Attenuation length of a solid from f₂: limits and scaling

1. Result and premises

The photoabsorption cross-section per atom is σ = 2 r_e λ f₂. In the weak limit defined below, the intensity in a solid with n_a atoms per volume falls to 1/e over

L₀ = 1/(n_a σ) = 1/(2 n_a r_e λ f₂) = λ/(4πβ).

Symbols: λ is the vacuum wavelength, r_e = e²/(4πε₀ m_e c²) is the classical electron radius (with e the elementary charge in this definition), and f₁ and f₂ are the dimensionless real and imaginary parts of the atomic scattering factor.

Premises:
- A plane wave travels along z in a homogeneous, isotropic, non-magnetic solid. Scattering out of the beam is left out.
- The time factor is exp(−iωt), so absorption means a positive imaginary part of the refractive index.
- The permittivity is linear in the atom density, without a local-field correction:
  ε = 1 − g (f₁ − i f₂), with g = n_a r_e λ²/π.
- f₁ and f₂ are positive. They are held fixed when another parameter varies, except in section 6.

Model system: the setting is a zirconium spectral filter at λ = 13.5 nm. The film is a model metal with assumed values n_a = 4.3 × 10²² cm⁻³, f₁ = 12 and f₂ = 1.1. Lengths and transmissions computed from them belong to this model.

2. Derivation

The field varies as exp(2πi N z/λ) with N = √ε. Write κ for the imaginary part of N. The intensity goes as the squared modulus of the field, exp(−4πκz/λ), so the attenuation length is

L = λ/(4πκ).

With a = 1 − g f₁ and b = g f₂ we have ε = a + ib. Squaring N and comparing real and imaginary parts gives

κ² = (√(a² + b²) − a)/2.

This holds for every g within the premises. For small g, expand the root, with f = f₁ − i f₂:

√(1 − g f) = 1 − g f/2 − g² f²/8 − …

The first-order term gives N = 1 − δ + iβ with

δ = g f₁/2 = n_a r_e λ² f₁/(2π),
β = g f₂/2 = n_a r_e λ² f₂/(2π).

Putting κ = β into L gives L₀ = λ/(4πβ) = 1/(2 n_a r_e λ f₂). The loss per length is also n_a σ, which identifies σ = 2 r_e λ f₂.

For the model, σ = 8.37 × 10⁻¹⁹ cm², β = 0.00387 and L₀ = 278 nm.

3. Dimensional analysis

The length L can depend on n_a, r_e, λ, f₁ and f₂. The dimensional quantities among them are built from length alone, so dimensional analysis gives

L/λ = Φ(n_a λ³, r_e/λ, f₁, f₂).

The linear permittivity removes two arguments. Density and electron radius enter through the product g = (n_a λ³)(r_e/λ)/π, and g enters ε through the products g f₁ and g f₂. Therefore

L/λ = Φ(g f₁, g f₂).

Two numbers fix the regime: g f₁ measures how far the real part of ε is pulled below 1, and g f₂ measures the absorption. In the model g f₁ = 0.0844 and g f₂ = 0.00773.

4. Density and wavelength

Both parameters act through g, so one expansion serves for both.

Small g. The second-order term of the root has the imaginary part g² f₁ f₂/4. Hence κ = β(1 + g f₁/2 + …) and

L = L₀ (1 − g f₁/2 + …) = L₀ (1 − δ + …).

The leading scaling is L ∝ 1/n_a at fixed λ, and L ∝ 1/λ at fixed n_a. The correction shortens L. For the model, L₀ = 277.9 nm becomes 266.2 nm with the correction, and the full root gives 265.9 nm.

Large g. Factor out √g:

√(1 − g f) = √g √(−f + 1/g) = √g [√(−f) + 1/(2g√(−f)) + …].

Let |f| = √(f₁² + f₂²) and let s = √((|f| + f₁)/2), which is the imaginary part of √(−f). The imaginary part of 1/√(−f) is −s/|f|. This gives

κ = s√g (1 − 1/(2g|f|) + …),
L = L_s (1 + 1/(2g|f|) + …), with L_s = 1/(4s√(π n_a r_e)).

Now L ∝ 1/√n_a, and the wavelength has dropped out of the leading term. With the model's density and scattering factors, L_s = 3.70 nm.

Crossover. The two corrections reach order one near g f₁ = 1 when f₁ is larger than f₂, as in the model. At g f₁ = 1 the real part of ε passes through zero. The corresponding density and wavelength are

n_c = π/(r_e λ² f₁) = 5.10 × 10²³ cm⁻³ at the model's wavelength,
λ_c = √(π/(n_a r_e f₁)) = 46.5 nm at the model's density.

In these units the small-g correction factor reads 1 − n_a/(2n_c), or 1 − (λ/λ_c)²/2. The model film lies below both crossovers.

At the crossover itself ε = i f₂/f₁, so κ = √(f₂/(2f₁)). The true length is then shorter than L₀ by the factor √(2f₁/f₂) = 4.67, and longer than L_s by the factor √((|f| + f₁)/f₂) = 4.68. The change of regime is therefore a steep fall between two separated asymptotes. Setting L₀ = L_s would give g = 2(|f| + f₁)/f₂² = 39.8, whereas the real part of ε changes sign at g = 1/f₁ = 0.0833. The intersection of the asymptotes thus misplaces the crossover when f₁ is much larger than f₂.

The steep fall between the two asymptotes appears when L is plotted against λ, with n_a = 4.3 × 10²² cm⁻³, f₁ = 12 and f₂ = 1.1 held fixed. The full L leaves L₀ near λ_c = 46.5 nm and drops to the level L_s, while the asymptotes themselves meet only at λ = 1020 nm.

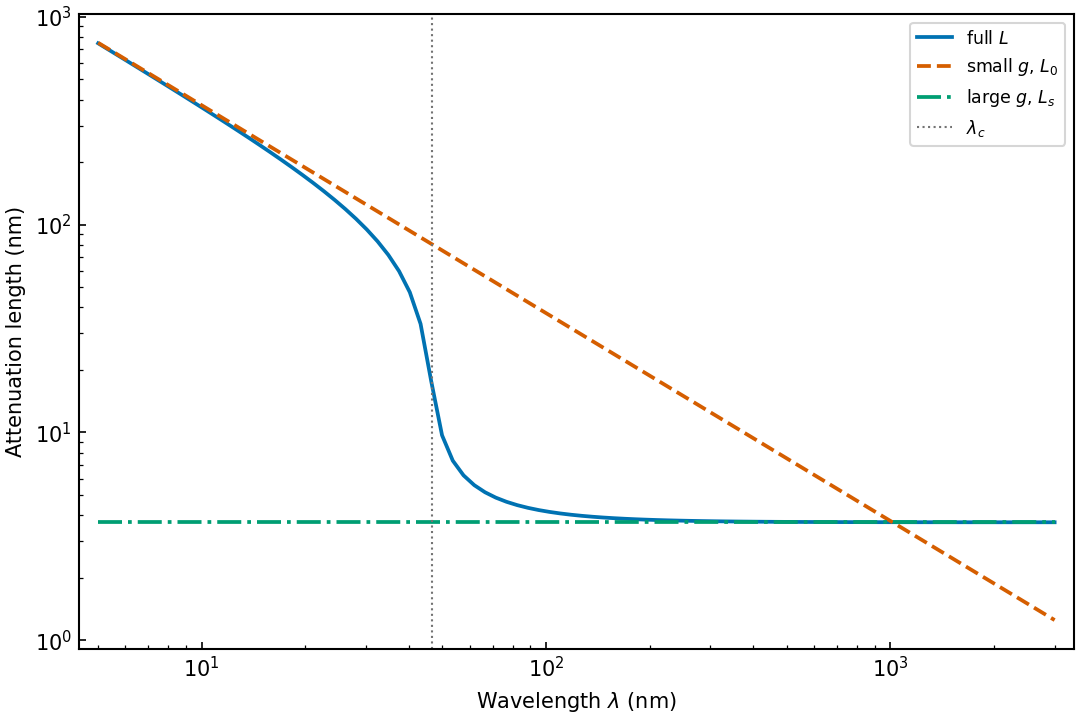

5. The scattering factors

Small f₂, with g f₁ < 1. Here a > 0, and an expansion in b/a gives

κ = (b/(2√a)) (1 − b²/(8a²) + …),
L = L₀ √a (1 + b²/(8a²) + …).

So L ∝ 1/f₂, with the prefactor √a = √(1 − g f₁) from the real part of ε. The first correction in f₂ is quadratic.

Large f₂. Expand around ε = ib:

√(a + ib) = √b [√i + a/(2b√i) + …],
κ = √(b/2) (1 − a/(2b) + …),
L = (λ/4π) √(2/b) (1 + a/(2b) + …).

The scaling weakens to L ∝ 1/√f₂. The leading terms of the two regimes meet at b = 2a, which means

f₂ = 2(1 − g f₁)/g = 261 for the model's g and f₁.

At that point the full κ is 0.786 times the common asymptotic value √a. The model's f₂ lies on the small side.

Small f₁. Differentiating κ² with respect to a gives dκ/da = −κ/(2√(a² + b²)). Starting from f₁ = 0, where a = 1,

L = L(f₁ = 0) [1 − g f₁/(2√(1 + b²)) + …].

For small b this reduces to the factor 1 − δ of section 4.

Large f₁. With g f₁ ≫ 1 and b fixed, √(1 − g f₁ + ib) = i√(g f₁) √(1 − (1 + ib)/(g f₁)), so that

κ = √(g f₁) (1 − 1/(2g f₁) + …),
L = λ/(4π√(g f₁)) · (1 + 1/(2g f₁) + …).

The leading term does not contain f₂: the field decays because the real part of ε is negative. The sign change lies at f₁ = 1/g = 142 for the model's g.

6. Wavelength scaling when f₂ varies

Suppose that f₂ ∝ λ^p over some interval, and stay in the weak limit. Then

L₀ ∝ λ^−(1+p).

For p > −1 the longer wavelength is absorbed more strongly, for p = −1 the length is flat, and for p < −1 the order is reversed. Two wavelengths in the interval have transmissions related by ln T₂/ln T₁ = (λ₂/λ₁)^(1+p). A thicker film raises the contrast T₁/T₂ if T₁ > T₂, and lowers both transmissions.

7. Film thickness

Let t be the film thickness and τ = t/L. Define T = exp(−τ) as the internal transmission, the intensity ratio of one forward wave between two planes a distance t apart. Surface reflections are not part of T. The absorbed fraction is A = 1 − exp(−τ).

Thin film: A = τ(1 − τ/2 + …).
Thick film: A = 1 − exp(−τ), which tends to 1 with an exponentially small correction.
Crossover: the leading terms τ and 1 meet at t = L.

The mean depth of absorption follows by weighting z with exp(−z/L) between 0 and t:

z_m = L [1 − τ/(exp(τ) − 1)].

Its limits are z_m = (t/2)(1 − τ/6 + …) for a thin film and z_m = L(1 − τ exp(−τ) + …) for a thick one. The leading terms meet at t = 2L.

For a film of t = 200 nm the model gives τ = 0.752, T = 0.471 and z_m = 87.6 nm.

In the weak limit τ ∝ f₂, so dT/d(ln f₂) = −τ exp(−τ). Its magnitude is largest at τ = 1. A transmission reading thus responds most strongly, in absolute terms, to a relative change of f₂ when the film is one attenuation length thick.

8. Areal density and heating

In the weak limit

τ₀ = t/L₀ = (n_a t) σ.

The product n_a t is the number of atoms per area. Changing the thickness and the density at fixed n_a t leaves τ₀ unchanged. One attenuation length corresponds to 1/σ = 1.19 × 10¹⁸ atoms per cm² in the model.

This settles the effect of thermal expansion at fixed σ:
- A film whose lateral size is held fixed keeps its atoms per area, so τ₀ does not change.
- A film that expands freely and isotropically by the linear factor 1 + αΔθ has its area enlarged by (1 + αΔθ)², so τ₀ is divided by (1 + αΔθ)².

For polycrystalline zirconium the compiled mean linear expansion is α = 5.7 ppm/K (Wikipedia, room temperature). With α held constant over a rise of Δθ = 50 K, the free film loses 0.0570 % of its τ₀. For the model film of section 7, the weak-limit transmission exp(−τ₀) then rises by 0.0410 % of its value.